Dear Marta,

Two flow readings determine how thick and how viscous the water layers are in a hafnium oxide lined gap. The readings here are made up for this exercise and rounded as data are. A pressure drop $\Delta p=1$ MPa acts along a filled length $\ell=10$ $\mu$m, and $U$ is the flow rate divided by the cross-section.

\begin{center}
\begin{tabular}{ccc}
Gap & Open width $w$ (nm) & Mean speed $U$ ($\mu$m/s)\\
1 & 10 & 604\\
2 & 4 & 60.9
\end{tabular}
\end{center}

Each speed has an independent relative standard error $\varepsilon=0.5$\,\%. Find the layer thickness $a$ and the layer viscosity $\mu_s$, with their errors.

\textbf{Premises.} Both gaps carry the same layer on each wall. The core is model water with an assumed viscosity $\mu=0.001$ Pa\,s. Both liquids are Newtonian and incompressible. The flow is steady, runs along the gap and varies only across it. Velocity vanishes at the walls, velocity and shear stress are continuous at the layer edges, and the whole pressure drop falls uniformly along $\ell$.

\textbf{From layers to flow.} Let $y$ be the distance from the midplane and $u(y)$ the velocity. The force balance gives $\mu(y)\,u'=-(\Delta p/\ell)\,y$. Integrating by parts, with $u=0$ at the walls,
\begin{equation}
wU=\int_{-w/2}^{w/2}u\,dy=-\int_{-w/2}^{w/2}y\,u'\,dy
=\frac{\Delta p}{\ell}\int_{-w/2}^{w/2}\frac{y^2}{\mu(y)}\,dy .
\end{equation}
For bulk water throughout, $U_0=w^2\Delta p/(12\mu\ell)$. With $m=\mu/\mu_s$ and $x=2a/w$, splitting the integral at the layer edges gives
\begin{equation}
r=\frac{U}{U_0}=(1-x)^3+m\left[1-(1-x)^3\right],\qquad 0<x<1 .
\end{equation}
The readings give $r_1=0.725$ and $r_2=0.457$.

\textbf{Inversion.} The flow deficit factorises:
\begin{equation}
d=1-r=(1-m)f(x),\qquad f(x)=1-(1-x)^3=x(3-3x+x^2).
\end{equation}
The ratio $\rho=d_2/d_1=1.97$ is therefore free of $m$. Put $\lambda=w_1/w_2$, so that $x_2=\lambda x_1$. Then $\rho f(x_1)=f(\lambda x_1)$ becomes
\begin{equation}
q(x_1)=(\lambda^3-\rho)x_1^2-3(\lambda^2-\rho)x_1+3(\lambda-\rho)=0 .
\end{equation}
The layers in gap 2 must not meet, so $0<x_1<1/\lambda$. Our data satisfy $1/f(1/\lambda)<\rho<\lambda$. Hence $q(0)>0$ and $q(1/\lambda)=\lambda[1-\rho f(1/\lambda)]<0$, while the leading coefficient is positive. Exactly one root is admissible, the smaller one:
\begin{equation}
x_1=\frac{3(\lambda^2-\rho)-\sqrt{9(\lambda^2-\rho)^2-12(\lambda^3-\rho)(\lambda-\rho)}}{2(\lambda^3-\rho)} .
\end{equation}
Then $a=w_1x_1/2$ and $m=1-d_1/f(x_1)$.

\textbf{Errors.} Define the logarithmic slope
\begin{equation}
g(x)=\frac{x f'(x)}{f(x)}=\frac{3s^2}{1+s+s^2},\qquad s=1-x .
\end{equation}
It equals $3/(1+s^{-1}+s^{-2})$, which falls as $x$ grows, so $g_1>g_2$. Let $\varepsilon_i$ be the actual relative error of $U_i$, and let $c_i=r_i/d_i$. Differentiating $\ln d_i$ at fixed widths, $\Delta p$, $\ell$ and $\mu$ gives, to first order,
\begin{equation}
-c_i\varepsilon_i=-\frac{\delta m}{1-m}+g_i\frac{\delta a}{a},\qquad i=1,2 .
\end{equation}
Solving the pair,
\begin{equation}
\frac{\delta a}{a}=\frac{c_2\varepsilon_2-c_1\varepsilon_1}{g_1-g_2},\qquad
\frac{\delta m}{1-m}=\frac{g_1c_2\varepsilon_2-g_2c_1\varepsilon_1}{g_1-g_2}.
\end{equation}
Independent errors add in quadrature:
\begin{equation}
\frac{\sigma_a}{a}=\frac{\varepsilon\sqrt{c_1^2+c_2^2}}{g_1-g_2},\qquad
\frac{\sigma_{\mu_s}}{\mu_s}=\frac{\sigma_m}{m}
=\frac{1-m}{m}\,\frac{\varepsilon\sqrt{g_1^2c_2^2+g_2^2c_1^2}}{g_1-g_2}.
\end{equation}

\textbf{Answer.} Within this model,
\begin{equation}
a=(0.73\pm 0.04)\ \mathrm{nm},\qquad
\frac{\mu_s}{\mu}=3.73\pm 0.35,
\end{equation}
so $\mu_s$ is 0.0037 Pa\,s. The errors are correlated: an error in either reading moves $a$ and $m$ in the same direction, which pairs a thicker layer with a lower $\mu_s$.

The pairs of $a$ and $m$ allowed by gap 1 are compared here with those allowed by gap 2, from $m=1-d_i/f(2a/w_i)$ at the measured speeds, with $\Delta p=1$ MPa, $\ell=10$ $\mu$m and $\mu=0.001$ Pa\,s held fixed. Each reading alone permits a whole curve, and only the crossing at $a=0.73$ nm and $m=0.27$ satisfies both. Both curves rise, so a small shift of either one moves the crossing along the other and changes $a$ and $m$ together.

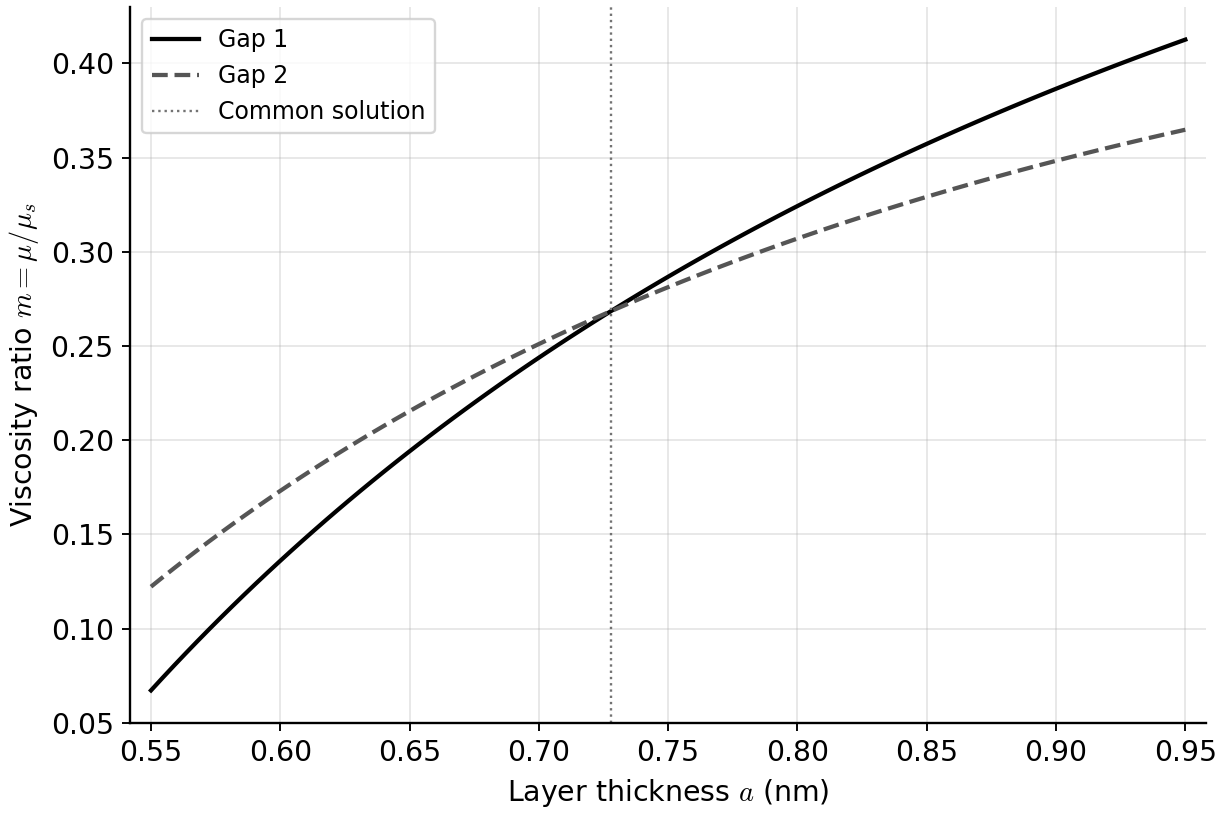

Repeat the measurement in gap 1 first. Its reading supplies 91\,\% of the variance of $a$ and the larger share of that of $\mu_s$. Check the bulk viscosity too. A relative error $\eta$ in $\mu$ shifts both $r_i$ by the same fraction, so $\delta a/a=-(c_1-c_2)\eta/(g_1-g_2)$, which is $-7.1\,\eta$ here.

In the limit where both gaps are very wide compared with the layers, the readings no longer separate the parameters. As $x_i\to0$, $d_i\to6a(1-m)/w_i$, so at leading order the data fix the product $a(1-m)$ and leave its factors free.

\textbf{Filling.} Now let gap 1 fill from empty at a fixed capillary pressure $P_c$, with inertia neglected and the same layers along the wetted length $L$. Replacing $\Delta p/\ell$ by $P_c/L$ gives
\begin{equation}
\frac{dL}{dt}=\frac{w^2P_c\,r}{12\mu L},\qquad L^2=Bt,\qquad B=\frac{w^2P_c}{6\mu}\,r .
\end{equation}
The Washburn coefficient $B$, defined by $L^2/t$, is thus $r_1=0.725$ times its bulk-water value, and filling to a given depth takes 1.38 times as long. This factor comes straight from the first reading. At fixed $\mu$ it carries the relative error $\varepsilon$ alone, without the amplification that affects $a$ and $\mu_s$.

Yours,\\
Jonas